Maximum width of the collisionless rf sheath (Lieberman model)

Result

A sinusoidal current density of amplitude J₁ and angular frequency ω drives a planar sheath. Its maximum width is

sₘ = s₀ (2 + 5πH/12),

s₀ = J₁/(e n₀ ω),  H = s₀²/(π λ_D²),  λ_D² = ε₀T_e/(e²n₀).

Here n₀ is the density at the plasma edge of the sheath, e > 0 is the elementary charge, and T_e is the electron temperature as an energy (Boltzmann constant included). All formulas are in SI units.

1. Premises and conventions

The x axis points from the plasma to the electrode. The electron edge is at x = s(t). It moves between x = 0, its position closest to the plasma, and x = sₘ, the electrode. The premises are these.

(a) The ions are singly charged, have mass M, and move without collisions. No ions are created in the sheath. They respond to the time-averaged field Ē(x) alone, so their density n(x) and velocity u(x) do not depend on time.

(b) The ions enter at x = 0 with density n₀ and the Bohm speed u_B = √(T_e/M).

(c) The electron edge is sharp. For x < s(t) the electron density equals n(x) and the field is zero. For x > s(t) there are no electrons. The thermal spread of the edge is thus set to zero, and T_e enters through u_B alone.

(d) In the electron-free region the current is displacement current, J(t) = −J₁ sin ωt, counted positive towards the electrode. The ion current is left out of J, and so are the electrons that return its charge when the edge touches the electrode.

2. Motion of the electron edge

For x > s(t), Gauss's law with zero field at the edge gives

E(x,t) = (e/ε₀) ∫ n(x′) dx′, from x′ = s(t) to x′ = x.   (1)

The time dependence sits in the lower limit, so the displacement current is

ε₀ ∂E/∂t = −e n(s) ds/dt.

Setting this equal to −J₁ sin ωt gives

e n(s) ds/dt = J₁ sin ωt.   (2)

The edge therefore advances for 0 < ωt < π and retreats for π < ωt < 2π. Its minimum s = 0 falls at ωt = 0 and its maximum s = sₘ at ωt = π. Integrating (2) from t = 0 gives

∫ n(x′) dx′, from 0 to s(t), = n₀s₀ (1 − cos ωt).   (3)

Now label each position x by the phase φ, between 0 and π, at which the advancing edge reaches it. Equation (3) at ωt = φ reads

∫ n(x′) dx′, from 0 to x, = n₀s₀ (1 − cos φ),

and its differential is

n dx = n₀s₀ sin φ dφ.   (4)

The label φ replaces x as the independent variable. The plasma edge is φ = 0 and the electrode is φ = π.

3. Time-averaged field

Subtracting the two integrals from x′ = 0 turns (1) into

E = (e n₀s₀/ε₀)(cos ωt − cos φ).   (5)

This holds while the position is free of electrons, s(t) < x. By (3), that means cos ωt > cos φ, or −φ < ωt < φ within one period. During the rest of the period the field is zero. With θ = ωt, the average is

Ē = (e n₀s₀/ε₀) (1/2π) ∫ (cos θ − cos φ) dθ, from −φ to φ,

Ē = (e n₀s₀/(π ε₀)) (sin φ − φ cos φ).   (6)

Gauss's law for the averages checks this result. A position is without electrons for the fraction φ/π of the period, so its mean charge density must be e n φ/π. Differentiating (6) gives dĒ/dφ = (e n₀s₀/(π ε₀)) φ sin φ. Dividing by dx/dφ = n₀s₀ sin φ/n from (4) gives dĒ/dx = e n φ/(π ε₀), as required.

4. Ion velocity and density

Let w = u/u_B. Conservation of ion flux, n u = n₀u_B, gives

n = n₀/w.   (7)

Newton's law for the steady flow is M u du/dx = eĒ. Since M u_B² = T_e, it becomes

w dw/dx = eĒ/T_e.   (8)

Equations (4) and (7) together give

dx/dφ = s₀ w sin φ.   (9)

Multiply (8) by dx/dφ. The factor w cancels, which leaves

dw/dφ = (eĒ/T_e) s₀ sin φ.

Inserting (6) produces the prefactor e²n₀s₀²/(π ε₀T_e) = s₀²/(π λ_D²) = H, so

dw/dφ = H sin φ (sin φ − φ cos φ).   (10)

The right side contains no w, so one integration from w(0) = 1 solves the ion motion. Write sin²φ = (1 − cos 2φ)/2 and sin φ cos φ = (sin 2φ)/2. The two integrals from 0 to φ are

∫ sin²θ dθ = φ/2 − (sin 2φ)/4,

∫ θ sin θ cos θ dθ = −(φ cos 2φ)/4 + (sin 2φ)/8.

Their difference gives

w = 1 + H g(φ),

g(φ) = φ/2 + (φ cos 2φ)/4 − (3/8) sin 2φ.   (11)

The bracket in (10) vanishes at φ = 0 and has the derivative φ sin φ, which is positive for 0 < φ < π. Hence w rises and the ion density n₀/w falls all the way to the electrode. By (9), x then increases with φ, so each position has one label.

5. Maximum width

Insert (11) into (9) and integrate:

x/s₀ = 1 − cos φ + H ∫ g(θ) sin θ dθ, from 0 to φ.   (12)

The products of sines and cosines are rewritten as sums:

sin θ cos 2θ = (sin 3θ − sin θ)/2,

sin θ sin 2θ = (cos θ − cos 3θ)/2.

The integrand becomes

g(θ) sin θ = (3θ sin θ + θ sin 3θ)/8 − (3/16)(cos θ − cos 3θ).

Integration by parts gives, again from 0 to φ,

∫ θ sin θ dθ = sin φ − φ cos φ,

∫ θ sin 3θ dθ = (sin 3φ)/9 − (φ cos 3φ)/3.

The position belonging to phase φ is therefore

x/s₀ = 1 − cos φ + H { [3(sin φ − φ cos φ) + (sin 3φ)/9 − (φ cos 3φ)/3]/8 − (3/16)[sin φ − (sin 3φ)/3] }.   (13)

Together, (7), (11) and (13) give the ion density profile in parametric form.

At the electrode φ = π. All sines vanish, and cos π = cos 3π = −1. The curly bracket becomes (3π + π/3)/8 = 5π/12, and 1 − cos π = 2. Hence

sₘ = s₀ (2 + 5πH/12).   (14)

6. What the two terms mean

For H → 0, (11) gives w → 1. The ion density is then uniform, and the edge oscillates with amplitude s₀ about its mean position, which makes the maximum width 2s₀. The term with H is the extra width caused by the falling ion density: the edge must travel farther to uncover the same charge.

Inserting the definitions shows how the width depends on the operating conditions:

sₘ = 2J₁/(e n₀ω) + 5J₁³/(12 e ε₀ n₀² ω³ T_e).   (15)

At fixed n₀ and T_e, both terms depend on current and frequency through J₁/ω. The first is linear in this ratio and the second is cubic.

The full width sₘ is compared with its linear and cubic terms, all in units of λ_D, as s₀/λ_D varies; at fixed n₀ and T_e this variable is proportional to J₁/ω. The full width approaches the linear term at small s₀/λ_D and the cubic term at large s₀/λ_D. The two terms are equal at s₀/λ_D = 2.19.

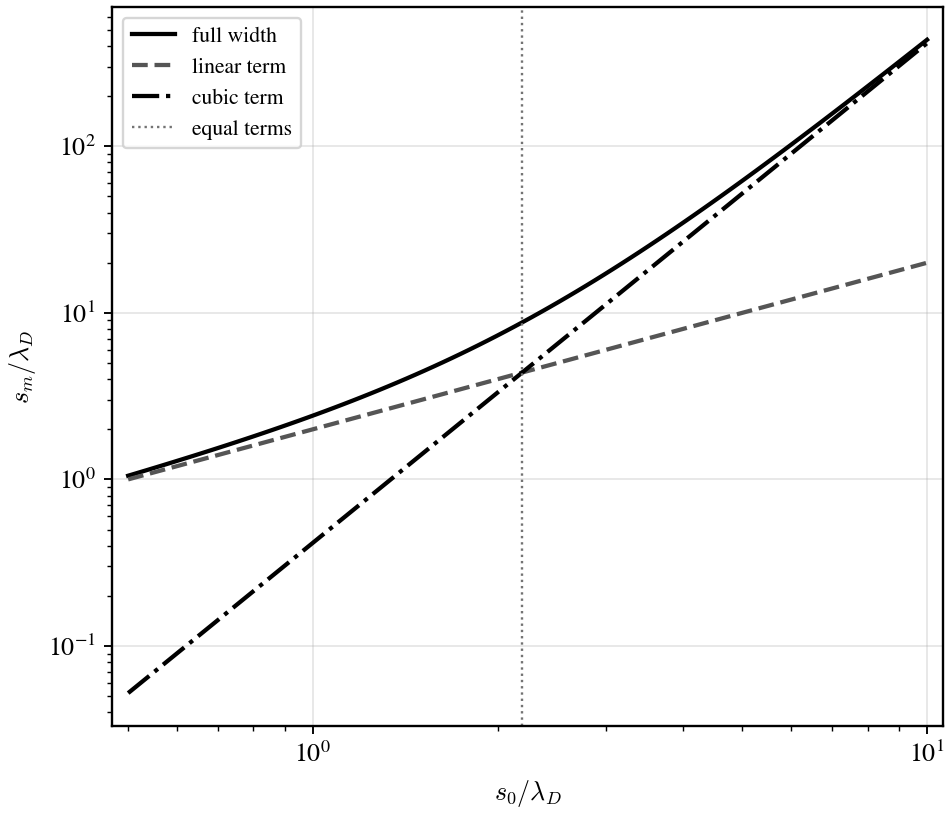

The ion mass does not appear in (15). It does set the time an ion needs to cross the sheath. From (9), dx/u = (s₀/u_B) sin φ dφ, and integration from 0 to π gives

τ = 2s₀/u_B.   (16)

The ion velocity at the electrode follows from (11):

wₘ = w(π) = 1 + 3πH/4.   (17)

Energy conservation then gives the mean voltage across the sheath:

V̄ = (T_e/2e)(wₘ² − 1).   (18)

7. Numerical illustration: low-pressure H₂ discharge at 60 MHz

Take a model discharge in H₂ at 1 Pa and 300 K, with J₁ = 250 A/m². The sheath-edge density n₀ = 10¹⁶ m⁻³ and the electron temperature T_e = 3 eV are assumed. The model has one ion species, H₃⁺, with M = 3.02 amu. The results below belong to this model.

Step 1. The angular frequency is ω = 2πf = 3.77 × 10⁸ s⁻¹, so

s₀ = J₁/(e n₀ω) = 0.414 mm.

Step 2. The Debye length is λ_D = 0.129 mm, so

H = s₀²/(π λ_D²) = 3.29.

Step 3. Equation (14) gives

sₘ = s₀ (2 + 5πH/12) = 2.61 mm.

The uniform-density term 2s₀ contributes 0.828 mm, and the falling ion density contributes 1.78 mm.

Step 4. By (17), wₘ = 8.75. The mean sheath voltage from (18) is 113 V, and the ions reach the electrode with the energy T_e wₘ²/2 = 115 eV.

The same numbers test the premises.

Collisions. The ideal gas law gives the gas density p/(k_BT), where k_B is the Boltzmann constant. With an assumed ion–molecule cross-section of 5 × 10⁻¹⁹ m², the ion mean free path is 8.28 mm, more than three times sₘ.

Ion current. The ion current density left out in premise (d) is e n₀u_B = 15.7 A/m², less than one tenth of J₁.

Ion response. By (16), an ion crosses the sheath in 84.6 ns, or 5.07 rf periods. At the electrode, (5) gives the field (e n₀s₀/ε₀)(1 + cos ωt). An oscillating field of this amplitude, e n₀s₀/ε₀, gives an ion the velocity amplitude e²n₀s₀/(ε₀Mω). This is 0.0741 of the mean arrival velocity wₘu_B, less than one tenth.

For this model discharge the maximum sheath width is sₘ = 2.61 mm.